\section*{Support pillars and the resistance of a word-line plate}

In the contact region of a three-dimensional memory array, insulating support pillars pierce each word-line plate. I want the sign and size of the change in the plate's effective sheet resistance $R$ when I (a) widen the pillars, (b) halve their number, (c) add an insulating liner, (d) move them from a hexagonal to a square lattice, or (e) merge them into parallel walls.

\subsection*{Model}

I treat the plate as a two-dimensional ohmic conductor in a steady state. Its metal has sheet resistance $R_s=\rho/h$, with a uniform resistivity $\rho$ that I take to be independent of the thickness $h$ and of the pattern. The holes run through the whole thickness, and no current crosses their edges. The pattern is periodic and unbounded, and $\langle\cdot\rangle$ is the average over a cell. With $\chi=1$ in the holes and $\chi=0$ in the metal, the hole fraction is $f=\langle\chi\rangle$.

Dirichlet's principle gives the effective sheet conductance tensor $G$:
\begin{equation}
\mathbf E\cdot G\,\mathbf E=\frac{1}{R_s}\min_V\left\langle(1-\chi)\,|\nabla V|^2\right\rangle ,
\label{eq:dirichlet}
\end{equation}
where $V$ is $-\mathbf E\cdot\mathbf x$ plus a periodic function. I call a pattern isotropic if $G=I/R$, with $I$ the unit matrix. Since $G$ is symmetric, fourfold or sixfold rotational symmetry forces this form.

\subsection*{A lower bound for any isotropic pattern}

Let $\psi$ be a periodic solution of $\nabla^2\psi=\chi-f$. I split its matrix of second derivatives as $H=\tfrac12(\chi-f)I+D$, with $D$ traceless, and write $|H|^2$ for the sum of the squared entries. Two integrations by parts give $\langle|H|^2\rangle=\langle(\nabla^2\psi)^2\rangle=f(1-f)$. The trace part contributes half of this, so $\langle|D|^2\rangle=\tfrac12 f(1-f)$.

For unit mean fields along the two axes I try $V_i=-x_i-2s\,\partial_i\psi$, with $s$ free. In the metal the two trial fields are the columns of $(1-sf)I+2sD$. Adding the two inequalities that follow from \eqref{eq:dirichlet},
\begin{equation}
\begin{aligned}
R_s\operatorname{tr}G&\le 2(1-f)(1-sf)^2+4s^2\left\langle(1-\chi)|D|^2\right\rangle\\
&\le 2(1-f)\left[(1-sf)^2+s^2f\right].
\end{aligned}
\end{equation}
The bracket is smallest at $s=1/(1+f)$, where it equals $1/(1+f)$. Hence
\begin{equation}
R_s\operatorname{tr}G\le 2\,\frac{1-f}{1+f}
\label{eq:trace}
\end{equation}
for any pattern, and for an isotropic one
\begin{equation}
\frac{R}{R_s}\ge L(f)=\frac{1+f}{1-f}=1+\frac{2f}{1-f}.
\label{eq:lower}
\end{equation}
This is the Hashin--Shtrikman bound for insulating holes.

\subsection*{An upper bound for round holes}

To predict a change I need to bound $R$ from above as well. I take round holes of diameter $d$ on a hexagonal or square lattice of pitch $p>d$, and put $c=(d/p)^2$. Discs of radius $p/2$ centred on the holes do not overlap and cover the area fraction $f/c$.

By Thomson's principle, $RJ^2\le R_s\langle|\mathbf j|^2\rangle$ for any periodic, divergence-free sheet current $\mathbf j$ that avoids the holes and has mean $\mathbf J$. I choose $\mathbf j=\mathbf J$ outside the discs. In each metal annulus I choose $\mathbf j=\nabla u$, with
\begin{equation}
u=\frac{J}{1-c}\left(r+\frac{d^2}{4r}\right)\cos\theta ,
\end{equation}
where $r$ is measured from the hole's centre and $\theta$ from $\mathbf J$. This function is harmonic. Its radial derivative vanishes at $r=d/2$ and equals $J\cos\theta$ at $r=p/2$, so the current is conserved and its mean is $\mathbf J$. The integral of $|\mathbf j|^2$ over an annulus is the disc's area times $J^2(1+c)/(1-c)$. Therefore
\begin{equation}
\frac{R}{R_s}\le U=1-\frac fc+\frac fc\,\frac{1+c}{1-c}=1+\frac{2f}{1-c}.
\label{eq:upper}
\end{equation}
The relative gap between the bounds is
\begin{equation}
\frac UL-1=\frac{2f(c-f)}{(1-c)(1+f)}.
\label{eq:gap}
\end{equation}
On the hexagonal lattice $f=\pi c/(2\sqrt3)=0.907\,c$, so the gap is of order $f^2$ for sparse pillars and carries the small factor $1-f/c=0.0931$. At $d=p/2$ it is 1.1\,\%. Hexagonally placed round holes that are far from touching thus nearly attain \eqref{eq:lower}.

\subsection*{Reference plate}

I assume a model plate with $\rho=200\ \Omega\,\mathrm{nm}$ and $h=25$ nm, and a hexagonal lattice with $d=200$ nm and $p=600$ nm. All numbers below belong to this model. They give $R_s=8\ \Omega$ and $f=0.101$. The reference resistance $R_0$ lies between $R_sL_0=9.793\ \Omega$ and $R_sU_0=9.814\ \Omega$, a gap of 0.21\,\%.

\subsection*{Predictions by reasoning}

Because the gap is narrow, I estimate responses from the tangent to $L$. At fixed $R_s$,
\begin{equation}
\frac{\Delta R}{R_0}\approx S\,\frac{\Delta f}{f},\qquad
S=\frac{\mathrm d\ln L}{\mathrm d\ln f}=\frac{2f}{1-f^2}=0.204.
\label{eq:slope}
\end{equation}

\paragraph{(a) Wider pillars.} I raise $d$ to 240 nm at fixed pitch. Removing metal cannot raise the minimum in \eqref{eq:dirichlet}, so $R$ cannot fall. The fraction $f$ grows as $d^2$, by 44\,\%, and I expect $R$ to rise by 9.0\,\%.

\paragraph{(b) Half as many pillars.} I multiply the pitch by $\sqrt2$ at fixed diameter. This halves $f$, so I expect a fall by $S/2$, or 10.2\,\%.

\paragraph{(c) A liner.} An insulator of assumed thickness $t=2$ nm coats the floor, the ceiling and the pillars of the cavity that the metal fills. The metal thins to $h-2t$ and the holes widen to $d+2t$; both raise $R$. Thinning multiplies $R_s$ by $h/(h-2t)$, a rise of 19.0\,\%. Widening adds about $4St/d$, or 0.8\,\%. Thinning dominates, and I multiply the two factors for my estimate.

\paragraph{(d) A square lattice.} I keep the diameter and the number of pillars per area, hence $f$. Both bounds are $1+2f$ to first order in $f$ on either lattice, so I expect no change at that order.

\paragraph{(e) Walls along the current.} I gather the same insulating area into continuous straight walls parallel to the current. The current then loses cross-section but makes no detours, which gives the factor $1/(1-f)\approx1+f$ in place of $1+2f$. I expect a relative fall of about $f$.

\subsection*{Calculation}

For (a) to (d) I evaluate \eqref{eq:lower} and \eqref{eq:upper} for the changed plate, marked by the index 1. Its resistance obeys
\begin{equation}
\frac{R_{s1}}{R_s}\,\frac{L_1}{U_0}\le\frac{R_1}{R_0}\le\frac{R_{s1}}{R_s}\,\frac{U_1}{L_0}.
\label{eq:ratio}
\end{equation}
The square lattice has $c=4f/\pi$. For (e), with the walls along $x$, the field in each metal strip is uniform, so $G_{xx}=(1-f)/R_s$ and $G_{yy}=0$. The resistance along the walls is then given by putting $1/(1-f)$ in place of both $L_1$ and $U_1$. The last three columns list $R_1/R_0-1$ in per cent.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Change & new $f$ & estimate & lower limit & upper limit\\
\hline
(a) wider pillars & $0.145$ & $9.0$ & $9.19$ & $9.91$\\
(b) half as many & $0.0504$ & $-10.2$ & $-9.83$ & $-9.59$\\
(c) liner & $0.105$ & $20.0$ & $19.78$ & $20.31$\\
(d) square lattice & $0.101$ & $0$ & $-0.21$ & $0.58$\\
(e) walls & $0.101$ & $-10.1$ & $-9.35$ & $-9.15$\\
\hline
\end{tabular}
\end{center}

Each estimate lies within one percentage point of both limits. In (a), (b), (c) and (e) the interval excludes zero, which proves the predicted sign. In (a) and (b) the estimate lies below the interval, the direction expected from a tangent to a convex function: $L''=4/(1-f)^3>0$. In (d) the bounds leave the sign open but confine the change to less than one per cent.

Compared with the lower bound $L$ in a plot of $R/R_s$ against $f$, the upper bounds $U$ for round holes lie barely higher at the reference value $f=0.101$ and move away as $f$ grows, faster on the square lattice than on the hexagonal one. The tangent that I use for the estimates follows $L$ near the reference plate and falls below it on either side. The resistance along parallel walls, which are not isotropic, lies below $L$ at every $f>0$.

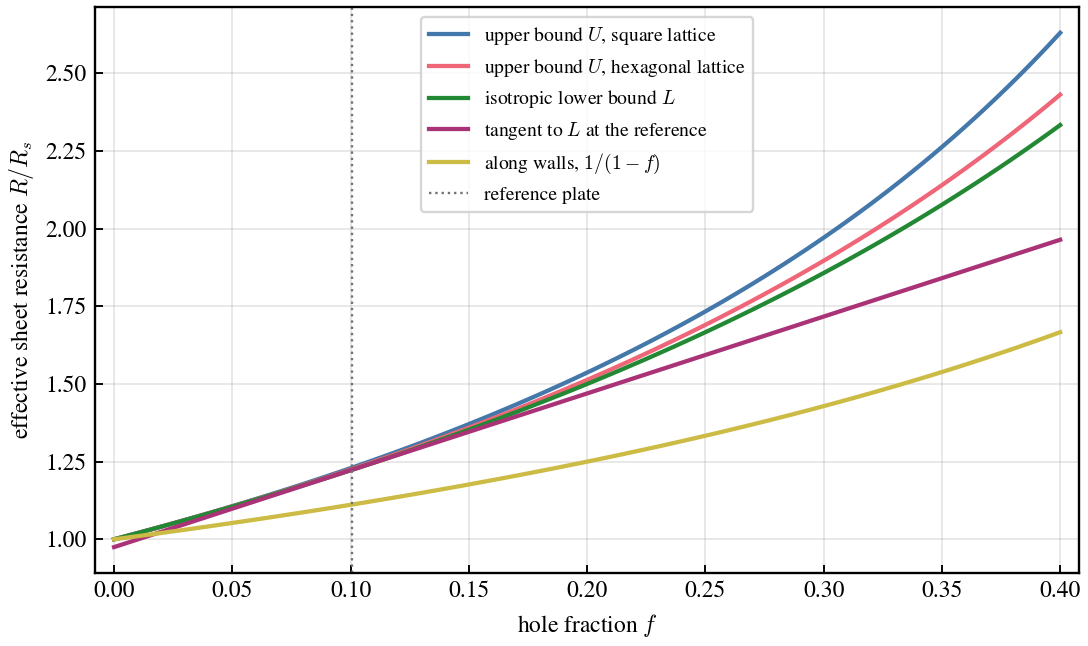

Since \eqref{eq:lower} holds for holes of any shape, no isotropic rearrangement or reshaping at the same $f$ and $R_s$ can lower the reference resistance by more than 0.21\,\%. The walls give up isotropy, and their resistance along $x$ is the value in \eqref{eq:lower} divided by $1+f$. They still satisfy \eqref{eq:trace}, because $1-f\le2(1-f)/(1+f)$. Their gain along the word line comes with the loss of all conduction across it.